# Percus's ensemble kinetic functional and the occupation of the Ti 3d shell

## Conventions and questions

Atomic units are used unless a unit is given. A one-particle density matrix $\gamma$ acts on spin orbitals and has the form

$$\gamma=\sum_i f_i\,|\varphi_i\rangle\langle\varphi_i|,\qquad 0\le f_i\le 1,\qquad \sum_i f_i=N,$$

with orthonormal $\varphi_i$ and integer $N\ge 1$. The set of these matrices with finite kinetic energy is called $S_N$. Density and kinetic energy are

$$n_\gamma(\mathbf r)=\sum_{i\sigma}f_i|\varphi_i(\mathbf r\sigma)|^2,\qquad T(\gamma)=\tfrac12\sum_{i\sigma}f_i\int|\nabla\varphi_i(\mathbf r\sigma)|^2\,d^3r .$$

The functionals to be compared are

$$T_{\rm ens}[n]=\min_{\gamma\in S_N,\;n_\gamma=n}T(\gamma),\qquad T_s[n]=\inf_{D\to n}T(\gamma_D),\qquad T_W[n]=\int\frac{|\nabla n|^2}{8n}\,d^3r .$$

Here $D$ is a determinant of $N$ spin orbitals, each with a definite spin, and $\gamma_D$ is its projector. If no such determinant has density $n$, then $T_s[n]=+\infty$. The minimum in $T_{\rm ens}$ is taken to be attained.

For a real, spin-independent potential $v$ let $h=-\tfrac12\nabla^2+v$, bounded below, and let

$$L_v(\gamma)=\mathrm{Tr}(h\gamma)=T(\gamma)+\int v\,n_\gamma\,d^3r,\qquad E_N[v]=\inf_{\gamma\in S_N}L_v(\gamma).$$

A minimiser $\gamma^*$ of $T_{\rm ens}[n]$ **has the multiplier** $v$ if $L_v(\gamma^*)=E_N[v]$. The number $\mu$ is the multiplier of the condition $\mathrm{Tr}\,\gamma=N$.

**Show, by two methods:**

1. $T_{\rm ens}$ is convex.
2. $T_W[n]\le T_{\rm ens}[n]\le T_s[n]$.
3. If $\gamma^*$ has the multiplier $v$, its orbitals can be chosen as eigenfunctions of $h$, and there is a $\mu$ with $f_i=1$ for $\varepsilon_i<\mu$ and $f_i=0$ for $\varepsilon_i>\mu$. Fractional $f_i$ then require $\varepsilon_i=\mu$.

**Then** apply the result to the 3d shell of a Ti atom in a spherical ensemble.

## First derivation: mixing, rotating and transferring

**Convexity.** Let $\gamma_1,\gamma_2$ be minimisers for $n_1,n_2$, and let $0\le\lambda\le1$. The matrix $\gamma=\lambda\gamma_1+(1-\lambda)\gamma_2$ satisfies $0\le\gamma\le1$ and $\mathrm{Tr}\,\gamma=N$. Its density is $\lambda n_1+(1-\lambda)n_2$, so it is a trial matrix for that density. Since $T(\gamma)$ is linear in $\gamma$,

$$T_{\rm ens}[\lambda n_1+(1-\lambda)n_2]\le\lambda T_{\rm ens}[n_1]+(1-\lambda)T_{\rm ens}[n_2].$$

**Upper bound.** A projector $\gamma_D$ of rank $N$ belongs to $S_N$. The minimum over the larger set cannot exceed the infimum over the smaller one, so $T_{\rm ens}\le T_s$.

**Lower bound.** For any $\gamma\in S_N$ with density $n$,

$$\nabla n=2\,\mathrm{Re}\sum_{i\sigma}f_i\,\varphi_i^*\nabla\varphi_i .$$

The Cauchy–Schwarz inequality with weights $f_i$ gives

$$|\nabla n|^2\le4\Big(\sum_{i\sigma}f_i|\varphi_i|^2\Big)\Big(\sum_{i\sigma}f_i|\nabla\varphi_i|^2\Big)=8n\,\tau,\qquad \tau=\tfrac12\sum_{i\sigma}f_i|\nabla\varphi_i|^2 .$$

Division by $8n$ where $n>0$, followed by integration, gives $T_W[n]\le T(\gamma)$. The choice $\gamma=\gamma^*$ gives $T_W\le T_{\rm ens}$.

**Rotation of two orbitals.** Complete the orbitals of $\gamma^*$ with empty ones to a basis, and write $h_{ij}=\langle\varphi_i|h|\varphi_j\rangle$. For a real angle $s$ and phase $\theta$ put

$$\varphi_i'=\cos s\,\varphi_i+e^{i\theta}\sin s\,\varphi_j,\qquad \varphi_j'=-e^{-i\theta}\sin s\,\varphi_i+\cos s\,\varphi_j,$$

with unchanged occupations. The rotated matrix stays in $S_N$ for both signs of $s$. Because $L_v$ is minimal at $s=0$,

$$0=\frac{dL_v}{ds}\Big|_{s=0}=2(f_i-f_j)\,\mathrm{Re}\big(e^{i\theta}h_{ij}\big).$$

This holds for every $\theta$, hence

$$(f_i-f_j)\,h_{ij}=0 .$$

So $h$ does not connect orbitals of different occupation. Each block with a common $f>0$ has finite dimension, because $\mathrm{Tr}\,\gamma^*$ is finite. Diagonalising $h$ inside these blocks leaves $\gamma^*$ unchanged and gives $h\varphi_i=\varepsilon_i\varphi_i$. The empty block is invariant under $h$ too, and the eigenfunctions of $h$ inside it complete the list of bound levels.

**Transfer of occupation.** Take $f_i>0$ and $f_j<1$. For $0\le\delta\le\min(f_i,1-f_j)$ the matrix

$$\gamma^*+\delta\big(|\varphi_j\rangle\langle\varphi_j|-|\varphi_i\rangle\langle\varphi_i|\big)$$

lies in $S_N$. Minimality requires

$$\Delta L_v=\delta\,(\varepsilon_j-\varepsilon_i)\ge0 .$$

For an empty $\varphi_j$ that is no eigenfunction, $\varepsilon_j$ stands for $h_{jj}$ and the step is the same. It follows that

$$\sup_{f_i>0}\varepsilon_i\;\le\;\inf_{f_j<1}\varepsilon_j .$$

Choose $\mu$ between the two sides, ends included. Then $f_i>0$ implies $\varepsilon_i\le\mu$, and $f_i<1$ implies $\varepsilon_i\ge\mu$. The contrapositives are

$$\varepsilon_i>\mu\Rightarrow f_i=0,\qquad \varepsilon_i<\mu\Rightarrow f_i=1 .$$

An orbital with $0<f_i<1$ meets both conditions, so $\varepsilon_i=\mu$. One such orbital fixes $\mu$ uniquely. $\blacksquare$

## Second derivation: supporting potentials and a global bound

**Convexity.** By the definition of $E_N[v]$, every density $m$ and every $v$ obey

$$T_{\rm ens}[m]\ge E_N[v]-\int v\,m\,d^3r, \tag{1}$$

with equality if a minimiser for $m$ has the multiplier $v$. Let $n=\lambda n_1+(1-\lambda)n_2$ have the multiplier $v$. The right side of (1) is affine in $m$, so

$$T_{\rm ens}[n]=\lambda\Big(E_N[v]-\int vn_1\,d^3r\Big)+(1-\lambda)\Big(E_N[v]-\int vn_2\,d^3r\Big)\le\lambda T_{\rm ens}[n_1]+(1-\lambda)T_{\rm ens}[n_2].$$

**Upper bound.** Let $v$ be the multiplier for $n$ and let $D$ be a determinant with density $n$. Since $L_v(\gamma_D)\ge E_N[v]$,

$$T(\gamma_D)=L_v(\gamma_D)-\int vn\,d^3r\ge E_N[v]-\int vn\,d^3r=T_{\rm ens}[n].$$

The infimum over $D$ gives $T_s\ge T_{\rm ens}$. If there is no such $D$, the bound holds because $T_s=+\infty$.

**Lower bound.** Let $n>0$, $w=\sqrt n$, $\mathbf g=\nabla w/w$ and

$$v_W=\frac{\nabla^2w}{2w}=\tfrac12\big(\nabla\cdot\mathbf g+|\mathbf g|^2\big).$$

For an orbital $\varphi$, expand the square and integrate the cross term by parts:

$$\tfrac12\int|\nabla\varphi-\mathbf g\varphi|^2d^3r=\tfrac12\int|\nabla\varphi|^2d^3r+\tfrac12\int\big(\nabla\cdot\mathbf g+|\mathbf g|^2\big)|\varphi|^2d^3r .$$

The left side is non-negative. Summing over spin and orbitals with weights $f_i$ gives $T(\gamma)+\int v_Wn\,d^3r\ge0$ for every $\gamma$ with density $n$. Therefore

$$T(\gamma)\ge-\int v_Wn\,d^3r=-\tfrac12\int w\nabla^2w\,d^3r=\tfrac12\int|\nabla w|^2d^3r=T_W[n].$$

**Global bound for the occupations.** Let $v$ be the multiplier of $\gamma^*$, and let $h$ have at least $N$ bound spin-orbital levels below its continuum, counted with multiplicity. Let $\mu$ be the $N$-th of them in ascending order. Denote by $P_<$, $P_0$, $P_>$ the spectral projectors of $h$ for energies below, at and above $\mu$. Let $N_<=\mathrm{Tr}\,P_<$ and $d=\mathrm{Tr}\,P_0$, so that $N_<<N\le N_<+d$.

The operator $h$ commutes with the three projectors. For any $\gamma\in S_N$,

$$L_v(\gamma)-\mu N=-\sum_{\varepsilon_k<\mu}(\mu-\varepsilon_k)\,g_k+\mathrm{Tr}\big[(h-\mu)P_>\gamma P_>\big],\qquad g_k=\langle\psi_k|\gamma|\psi_k\rangle,$$

where $\psi_k$ are the eigenfunctions of $h$ below $\mu$. Because $0\le g_k\le1$ and the last term is non-negative,

$$L_v(\gamma)\ge\mu N-\sum_{\varepsilon_k<\mu}(\mu-\varepsilon_k). \tag{2}$$

The matrix $P_<+\dfrac{N-N_<}{d}P_0$ lies in $S_N$ and gives equality. The right side of (2) is therefore $E_N[v]$, and $\gamma^*$ must reach it as well.

Equality in (2) has two consequences:

- Each $g_k=1$. Then $\langle\psi_k|(1-\gamma^*)|\psi_k\rangle=0$, and since $1-\gamma^*\ge0$, $\gamma^*\psi_k=\psi_k$.
- The last term vanishes. Since $h-\mu$ is strictly positive on the range of $P_>$, $P_>\gamma^*P_>=0$, and since $\gamma^*\ge0$, $\gamma^*P_>=0$.

Hence

$$\gamma^*=P_<+\Gamma,\qquad \Gamma=P_0\Gamma P_0,\qquad0\le\Gamma\le P_0,\qquad\mathrm{Tr}\,\Gamma=N-N_< . \tag{3}$$

Diagonalising $\Gamma$ within the level $\mu$ gives orbitals that are eigenfunctions of $h$, with the stated occupations. $\blacksquare$

## Application: Ti 3d shell

**Model.** The atom has $N=$ 22 electrons. Assume a spherical potential $v$ in which 1s, 2s, 2p, 3s, 3p and 4s lie below 3d, and every other level lies above 3d. The lower levels hold 20 spin orbitals and the 3d level holds ten.

**Occupation.** Two electrons remain for the 3d level, so $\mu=\varepsilon_{3d}$ and $\mathrm{Tr}\,\Gamma=2$. Let the ensemble be invariant under all rotations of space and of spin. The 3d spin orbitals form an irreducible representation of these rotations, and Schur's lemma makes $\Gamma$ a multiple of $P_0$:

$$\Gamma=\tfrac15P_0 .$$

Each 3d spin orbital has $f=$ 0.2. With $\sum_m|Y_{2m}|^2=5/(4\pi)$ the shell density is

$$n_d(r)=\tfrac15\cdot2\cdot\frac{5}{4\pi}R(r)^2=\frac{2R(r)^2}{4\pi},$$

where $R$ is the normalised radial function. The full matrix $\gamma^*=P_<+\tfrac15P_0$ minimises $L_v$ over $S_N$. It therefore minimises $T$ among matrices with its own density $n^*$, and $T(\gamma^*)=T_{\rm ens}[n^*]$.

**Cost of breaking the rule.** Take assumed levels $\varepsilon_{4s}=$ −5 eV and $\varepsilon_{3d}=$ −4 eV. Moving 0.1 electron from 4s to 3d raises $L_v$ by $\delta(\varepsilon_{3d}-\varepsilon_{4s})=$ 0.100 eV in this model.

**No determinant reaches $T_{\rm ens}[n^*]$.** Suppose a determinant $D$ with density $n^*$ had $T(\gamma_D)=T_{\rm ens}[n^*]$. Then $L_v(\gamma_D)=E_N[v]$, and (3) applies to $\gamma_D$. It fills the lower levels and two 3d spin orbitals of definite spin, with angular parts $u_1,u_2$. Equality of the densities demands

$$|u_1|^2+|u_2|^2=\frac{2}{4\pi}.$$

Let $y$ be the column of the five real harmonics with $l=2$, and write $u_k=c_k^{T}y$. Then

$$|u_1|^2+|u_2|^2=y^{T}My,\qquad M=\sum_{k=1}^{2}\big(\mathrm{Re}\,c_k\,\mathrm{Re}\,c_k^{T}+\mathrm{Im}\,c_k\,\mathrm{Im}\,c_k^{T}\big),$$

so $M$ has rank at most 4. The 15 products $y_ay_b$ with $a\le b$ span the harmonics with $L=0,2,4$, because the 3j symbols $\begin{pmatrix}2&2&L\\0&0&0\end{pmatrix}$ are non-zero for these $L$. That space has dimension $1+5+9$, equal to the number of products, so the products are linearly independent and $y^TMy$ determines $M$. Since $y^Ty=5/(4\pi)$, the required density gives $M=\tfrac25\,\mathbf 1$, which has rank 5. This is a contradiction. Every determinant of the stated class with density $n^*$ therefore has $T(\gamma_D)>T_{\rm ens}[n^*]$.

**The shell cut out of the atom.** The rule concerns the whole $\gamma$. To see this, take $\gamma_d=\tfrac15P_0$ alone, as a two-electron matrix, with the model radial function

$$R=\sqrt{\frac{(2a)^7}{6!}}\;r^2e^{-ar},\qquad \langle r^{-1}\rangle=\frac a3,\qquad\langle r^{-2}\rangle=\frac{2a^2}{15}.$$

From $R'=(2/r-a)R$,

$$T_W[n_d]=\int_0^\infty R'^2r^2dr=4\langle r^{-2}\rangle-4a\langle r^{-1}\rangle+a^2=\frac{a^2}{5},$$

$$T(\gamma_d)=\int_0^\infty\big(R'^2r^2+6R^2\big)dr=\frac{a^2}{5}+\frac{4a^2}{5}=a^2 .$$

The orbital $\sqrt{n_d/2}$, filled with both spins, has density $n_d$ and kinetic energy $a^2/5$. It reaches the lower bound, so $T_{\rm ens}[n_d]=T_W[n_d]=a^2/5$. For an assumed $a=$ 2.5 $a_0^{-1}$ the values are $T_{\rm ens}[n_d]=$ 1.25 hartree and $T(\gamma_d)=$ 6.25 hartree. The matrix $\gamma_d$ is thus no minimiser for its own density. The occupation 1/5 belongs to a minimiser in the atom, where the levels below 3d are filled.

At which radii does $\gamma_d$ carry the kinetic energy that exceeds $T_{\rm ens}[n_d]$? The plot shows the radial integrands of $T(\gamma_d)$ and of $T_W[n_d]=T_{\rm ens}[n_d]$ for $a=$ 2.5 $a_0^{-1}$. Their difference, the angular term $6R^2$, is largest at $r=2/a=$ 0.80 $a_0$, where $R'=0$ and the integrand of $T_W$ vanishes.

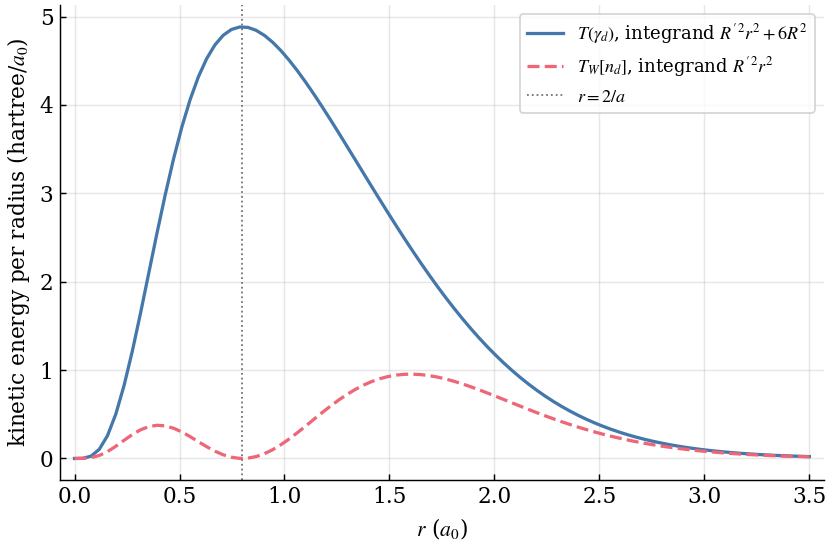

## What each route assumes

| Step | First derivation | Second derivation |
|---|---|---|
| Convexity | minimisers exist for $n_1$ and $n_2$ | the mixed density has a multiplier |
| $T_{\rm ens}\le T_s$ | determinants form a subset of $S_N$ | $n$ has a multiplier |
| $T_W\le T_{\rm ens}$ | finite kinetic energy | $n>0$, $\sqrt n$ twice differentiable away from nuclei, vanishing surface terms |
| Occupation rule | no allowed first-order change lowers $L_v$ | $\gamma^*$ is a global minimiser of $L_v$, and $h$ has at least $N$ bound levels below its continuum |

Both routes to the occupation rule presuppose that the multiplier $v$ exists. In the Ti model this holds by construction, since $n^*$ is built from the levels of a given $v$.